# The leak of a narrow ion-energy window when its top edge drifts

Dear colleague,

When you clear silicon nitride over SiO2 in a hydrofluorocarbon plasma with a tailored bias, the quadratic law for the oxide leak treats the top of the ion-energy window as one fixed energy. If that energy drifts from pulse to pulse but stays above the oxide threshold, while the bottom of the window stays at or below it, the leak gains, to leading order, a term equal to the variance of the drift times the coefficient of the quadratic law. Below I derive this term and evaluate it for a model of your stack.

## The law with a fixed top

Let the oxide yield, counted as silicon atoms removed per ion, be

$$Y_2(E)=A_2\left(\sqrt{E}-\sqrt{E_2}\right)\quad (E>E_2),\qquad Y_2(E)=0\quad (E\le E_2).$$

Here $E$ is the ion energy at the surface, $E_2$ is the oxide threshold, and $A_2$ is a constant. The fluorocarbon layer on the oxide is taken as steady, so that $A_2$ and $E_2$ do not change during the exposure.

The ion energies fill a window of width $W$ uniformly, and the top of the window lies at $E_2+x$ with $0\le x\le W$. Only the part of the window above $E_2$ removes oxide, so the mean yield is

$$L(x)=\frac{1}{W}\int_{E_2}^{E_2+x}A_2\left(\sqrt{E}-\sqrt{E_2}\right)dE .$$

The integral gives

$$L(x)=\frac{A_2}{W}\left\{\frac{2}{3}\left[(E_2+x)^{3/2}-E_2^{3/2}\right]-x\sqrt{E_2}\right\}.$$

Expanded in $x/E_2$, this is

$$L(x)=Cx^2\left(1-\frac{x}{6E_2}+\dots\right),\qquad C=\frac{A_2}{4W\sqrt{E_2}} .$$

The leading term is the quadratic law. One factor of $x$ comes from the share of ions above threshold, which is $x/W$. The other comes from their mean excess energy, which is $x/2$.

## Where the assumption enters

The upper limit of the integral is the same number $E_2+x$ for every pulse. This is the assumption of a fixed top.

To drop it, let the whole window shift by an energy $\delta$ that is constant within a pulse and varies between pulses. The top then lies at $E_2+x+\delta$. Define $x$ by the mean position of the top, so that $\langle\delta\rangle=0$, and write $\sigma^2=\langle\delta^2\rangle$. The width $W$ and the number of ions per pulse stay the same, so the mean over ions is the plain mean over pulses.

## The first correction

Suppose first that the top stays above the threshold in every pulse and the bottom never rises above it, which means $0\le x+\delta\le W$. To leading order in $(x+\delta)/E_2$, each pulse leaks $C(x+\delta)^2$. The mean is

$$\langle L\rangle=C\left(x^2+2x\langle\delta\rangle+\langle\delta^2\rangle\right)=C\left(x^2+\sigma^2\right).$$

The relative correction is therefore $\sigma^2/x^2$, whatever the shape of the drift distribution. Its sign follows from a pair of pulses shifted by $+\delta$ and $-\delta$. Their average leak is $C(x^2+\delta^2)$, because the upward shift adds more leak than the downward shift removes.

If some pulses have their top below the threshold, those pulses leak nothing, and the square must be cut off there. For a definite case, let $\delta$ be spread uniformly between $-b$ and $b$, so that $\sigma^2=b^2/3$. For $-b\le x\le b$ and $x+b\le W$, the pulses with $\delta>-x$ contribute

$$\langle L\rangle=\frac{C}{2b}\int_{-x}^{b}(x+\delta)^2\,d\delta=\frac{C\,(x+b)^3}{6b}.$$

For $x\ge b$ the earlier result holds:

$$\langle L\rangle=C\left(x^2+\frac{b^2}{3}\right).$$

The two forms meet at $x=b$, where both equal $4Cb^2/3$. At $x=0$ the mean top sits at the threshold and the fixed-top law predicts no leak. With drift the leak there is $Cb^2/6$, which is $C\sigma^2/2$. It starts at $x=-b$, when the highest pulses first reach the threshold.

## Size in a model of your stack

I use a model nitride film on a model oxide, with these parameters:

- The assumed oxide threshold is $E_2=$ 60 eV, and the assumed nitride threshold is $E_1=$ 30 eV.
- The nitride yield has the same square-root form, with $E_1$ in place of $E_2$. Both materials have the assumed prefactor 0.02 eV$^{-1/2}$.
- The window has width $W=$ 20 eV, and its mean top lies $x=$ 4 eV above the oxide threshold.
- The drift is uniform with an assumed half-range $b=$ 3 eV, which gives $\sigma=$ 1.73 eV.

The results below belong to this model.

The fixed-top law gives a leak of 516 silicon atoms per million ions. The drift raises it to 613, a relative correction of 18.8 percent.

The table shows how the added leak depends on the mean overshoot. The leaks are leading-order values in silicon atoms per million ions.

| Mean overshoot $x$ (eV) | Fixed top | Drifting top | Added by drift |
|---:|---:|---:|---:|
| 0 | 0 | 48.4 | 48.4 |
| 2 | 129 | 224.1 | 95.0 |
| 4 | 516 | 613.2 | 96.8 |
| 6 | 1162 | 1258.7 | 96.8 |

Once $x$ exceeds $b$, the added leak is the constant $C\sigma^2$. Its relative weight then falls as $1/x^2$.

Averaging the quadratic law over the uniform drift turns the fixed-top leak into the drifting-top leak, and both are plotted here to leading order against the mean overshoot $x$, with $E_2=$ 60 eV, $A_2=$ 0.02 eV$^{-1/2}$, $W=$ 20 eV and $b=$ 3 eV held fixed. The drifting-top curve leaves zero at $x=-b$ and is already above zero at the threshold, $x=0$. Beyond $x=b$ it runs a constant height above the fixed-top parabola.

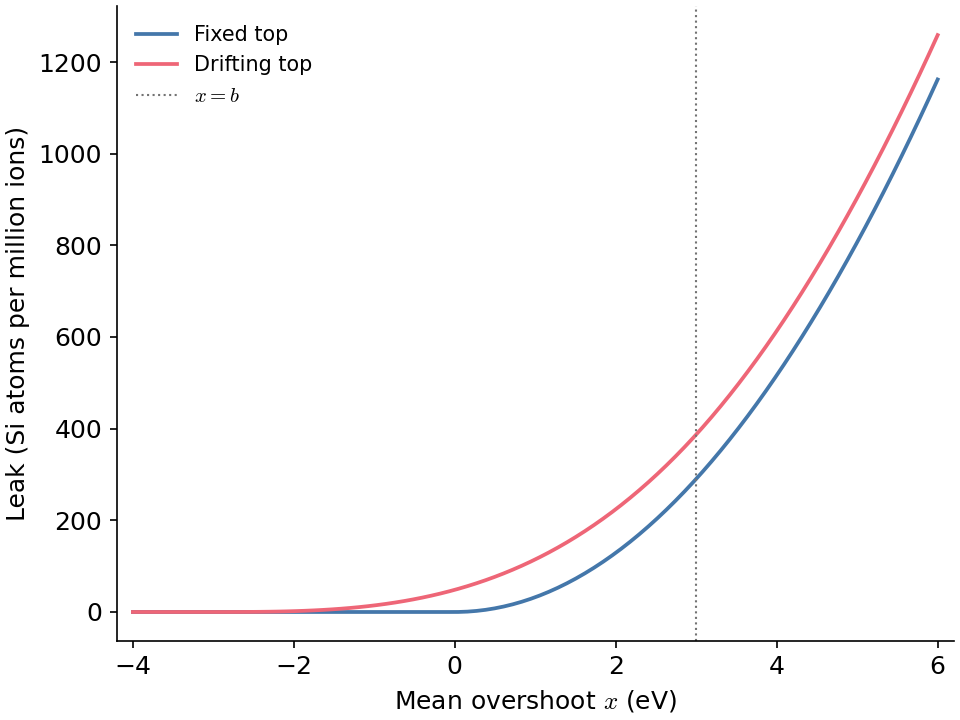

## Comparison with the curvature of the yield law

The expansion of $L(x)$ contains another correction, $-x/(6E_2)$, which comes from the curvature of the square root. At the chosen overshoot it amounts to $-$1.11 percent, smaller in magnitude than the drift correction. The two first-order terms have equal magnitude when

$$\frac{\sigma^2}{x^2}=\frac{x}{6E_2},\qquad\text{so}\qquad x=\left(6E_2\sigma^2\right)^{1/3}.$$

In the model this is 10.3 eV. Between $x=b$ and this overshoot, the drift term is the larger of the two.

With the full square-root yield, integrated over both the window and the drift, the leak rises from 511 to 605 silicon atoms per million ions. The increase is 18.4 percent, so the curvature changes the relative effect of the drift only slightly, from the 18.8 percent found above.

## What it does to selectivity

Define the selectivity as the mean nitride yield divided by the mean oxide yield, both in silicon atoms per ion. This is a ratio of atoms removed. A ratio of thickness rates would also contain the silicon densities of the two films.

The bottom of the window stays above $E_1$ throughout the drift, so every ion can remove nitride. The mean nitride yield with a fixed top is

$$N(x)=\frac{A_1}{W}\int_{E_2+x-W}^{E_2+x}\left(\sqrt{E}-\sqrt{E_1}\right)dE ,$$

where $A_1$ is the nitride prefactor. Averaging $N(x+\delta)$ over the drift changes it by less than one part in a thousand in the model. The selectivity therefore responds almost entirely through the oxide leak:

$$\frac{S_{\text{drift}}}{S_{\text{fixed}}}\approx\frac{1}{1+\sigma^2/x^2}.$$

With the full yield laws, the selectivity falls from 72.9 to 61.5, a loss of 15.6 percent.

## Two consequences for your measurements

**Setting the bias.** Suppose you chose $x$ from the fixed-top law to meet a leak budget $Cx^2$. To meet the same budget with drift, the mean overshoot must fall to $x'$, where

$$C\left(x'^2+\sigma^2\right)=Cx^2,\qquad x'=\sqrt{x^2-\sigma^2}.$$

This form requires $x'\ge b$, which the model satisfies. The mean top must come down from 4 eV to 3.61 eV above the threshold, a step of 0.394 eV. The step is smaller than $\sigma$, so a modest shift of the mean restores the budget without removing the drift.

**Reading the threshold.** The fixed-top law makes $\sqrt{L}$ a straight line in the energy of the top, and the line reaches zero at $E_2$. With drift and $x\ge b$, the curve is

$$\sqrt{\langle L\rangle}=\sqrt{C}\,\sqrt{x^2+\sigma^2}.$$

A tangent drawn at overshoot $x$ reaches zero at a distance below the mean top equal to the curve's height divided by its slope:

$$\frac{\sqrt{x^2+\sigma^2}}{x/\sqrt{x^2+\sigma^2}}=x+\frac{\sigma^2}{x}.$$

The true threshold lies a distance $x$ below the mean top. The extrapolated threshold is therefore too low by $\sigma^2/x$, which is 0.750 eV at the chosen overshoot. A tangent taken at larger $x$ reduces this error as $1/x$, within the leading-order yield law.

Both corrections need the drift only through $\sigma^2$. If you record the top energy of each pulse, its variance is the number to insert, provided that the top stays above the threshold, the bottom stays at or below it, and the ion number per pulse is constant.